INPUT COUPLING AND THE ONE-VARIABLE DELAY TABLE

Conventions
- Input rises, output falls. Delay td runs from Vin = VDD/2 to Vout = VDD/2.
- Vin = VDD s(t/tT). The shape s is fixed and nondecreasing, s = 0 at the start and s = 1 from t = tT on. So tT is the full ramp time.
- I(Vin,Vout) is the static current into the output node. I0 is a fixed reference current, VDD is fixed.
- Cm: constant capacitance between input and output. Cp: constant capacitance from output to ground inside the inverter. CL: external load.
- Fixed self-load Cs = Cp + Cm. Total output capacitance C = CL + Cs.

1. Where the assumption enters

Current balance at the output:
(CL + Cp) dVout/dt + Cm d(Vout − Vin)/dt = I(Vin,Vout)

Collect the Vout terms:
C dVout/dt = I(Vin,Vout) + Cm dVin/dt

Set τ = t/tT, v = Vout/VDD, i = I/I0, and
λ = C VDD/(I0 tT), κ = Cm/C.
Then
dv/dτ = i(s,v)/λ + κ ds/dτ, v(0) = 1.

The assumption "negligible input coupling" deletes the last term. Cm stays inside C. What remains contains one parameter, λ, so
td/tT = F(λ).
Multiplying C and tT by the same factor a leaves λ unchanged and multiplies td by a.

The external load needed for this is aC − Cs, not a CL. The self-load is subtracted after the total has been scaled.

With coupling kept, td/tT depends on λ and κ. If Cm were multiplied by a as well, κ would stay fixed and td would still scale by a. But Cm belongs to the inverter and stays fixed, so κ becomes κ/a and the collapse is lost.

2. First correction

Premises: i is smooth in v, and the uncoupled output v₀ crosses 1/2 at τ₀ with nonzero slope.

Write v = v₀ + κ v₁ + O(κ²). First order in κ:
dv₁/dτ = (1/λ)(∂i/∂v) v₁ + ds/dτ, v₁(0) = 0,
with ∂i/∂v taken along v₀. Solution:
v₁(τ) = ∫₀^τ s′(u) exp[(1/λ) ∫ᵤ^τ (∂i/∂v) dw] du.

The crossing moves to τ₀ + κτ₁. Requiring v = 1/2 there gives
v₀′(τ₀) τ₁ + v₁(τ₀) = 0.
Since v₀′(τ₀) = i×/λ < 0, with i× the value of i at the crossing,
τ₁ = λ v₁(τ₀)/|i×|.

Multiply by κ tT and use κ λ tT = Cm VDD/I0:

td = tT F(λ) + (Cm VDD/I0) G(λ) + O(κ² tT), G(λ) = v₁(τ₀)/|i×|.

Consequences:
- v₁ > 0 at the crossing, so the correction lengthens the delay.
- At fixed λ the first term grows in proportion to tT. The correction does not change.
- Through first order, the two-dimensional table becomes two one-variable functions, F and G.

3. Model of the inverter

Model FinFET inverter at VDD = 0.7 V with a linear ramp, s = τ for 0 ≤ τ ≤ 1. For outputs from VDD/2 up to the coupled overshoot, take
i = −g(s) + p(s)(1 − v)
g(s) = (s − θ)/(1 − θ) for s > θ, otherwise 0
p(s) = γ(1 − θ − s)/(1 − θ) for s < 1 − θ, otherwise 0.

g is a saturated pull-down current, equal to 1 at full input. p is the conductance of the pull-up device in units of I0/VDD.

Assumed parameters: θ = 0.3, γ = 4, I0 = 50 µA, CL = 1.7 fF, Cs = 0.3 fF, of which Cm = 0.1 fF, and tT = 10 ps.
Hence C = 2 fF, λ = 2.80, κ = 0.0500.

Let y = 1 − v be the output drop:
dy/dτ = [g − p y]/λ − κ ds/dτ, y(0) = 0.

Whenever y > 0, its slope is at most g/λ. So during the ramp y ≤ (1 − θ)/(2λ). Here λ > 1 − θ, which keeps y below 1/2: the crossing comes after the ramp.

Define the fraction of a charge added at time u that is left at the end of the ramp:
E(u) = exp[−γ(1 − θ − u)²/(2(1 − θ)λ)] for u < 1 − θ, otherwise 1.
Integrating the linear equation gives
y(1) = A/λ − κM, A = ∫₀¹ g(u)E(u) du, M = ∫₀¹ E(u) du.

After the ramp p = 0 and g = 1, so y = y(1) + (τ − 1)/λ. Setting y = 1/2:
τ× = 1 + λ/2 − A + κλM.

Subtract 1/2 for the input crossing and multiply by tT:

td = tT (1/2 + λ/2 − A) + M Cm VDD/I0.

So F = 1/2 + λ/2 − A and G = M. In this model, with the crossing after the ramp, there is no κ² term.

With b = √(2(1 − θ)λ/γ),
M = θ + (b√π/2) erf[(1 − θ)/b].

Charge reading: the ramp couples a charge Cm VDD onto the output. The pull-up device removes the fraction 1 − M during the ramp. The pull-down current I0 must remove the rest, which takes M Cm VDD/I0.

Bound: 0 < E ≤ 1, so the added delay cannot exceed Cm VDD/I0.

4. Size of the correction

M = 0.899
Cm VDD/I0 = 1.40 ps
Delay without coupling: 15.5 ps
Added delay: 1.26 ps
Delay with coupling: 16.8 ps

The correction is 8.10 % of the uncoupled delay.

Now scale C and tT together by a, with Cs and Cm fixed:

a = 1: CL = 1.7 fF, tT = 10 ps, td = 16.8 ps, td/tT = 1.68
a = 2: CL = 3.70 fF, tT = 20 ps, td = 32.3 ps, td/tT = 1.62
a = 4: CL = 7.70 fF, tT = 40 ps, td = 63.4 ps, td/tT = 1.58

The collapse would make the last entry the same in all three rows. Instead it falls toward F = 1.55 as a grows.

The gap between the coupled curve and the uncoupled level F halves each time a doubles, so the curve drops quickly at first and then flattens. Plotted is td/tT against the common scale factor a of C and tT, with λ = 2.80, Cs = 0.3 fF and Cm = 0.1 fF held fixed.

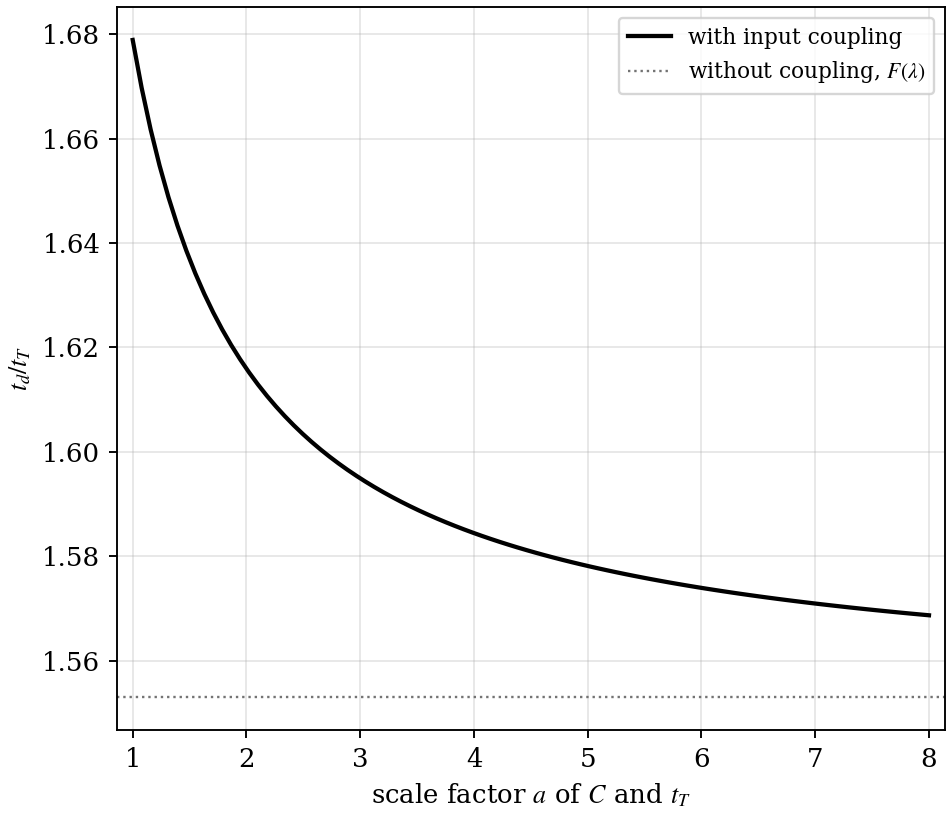

Doubling the a = 1 delay to predict the a = 2 delay gives 33.6 ps. That is too long by one added delay, or 3.89 % of the a = 2 value.

The same pair of rows isolates the correction:
2 td(a = 1) − td(a = 2) = M Cm VDD/I0.
Subtracting this time from each delay at the same λ restores td ∝ tT in the model.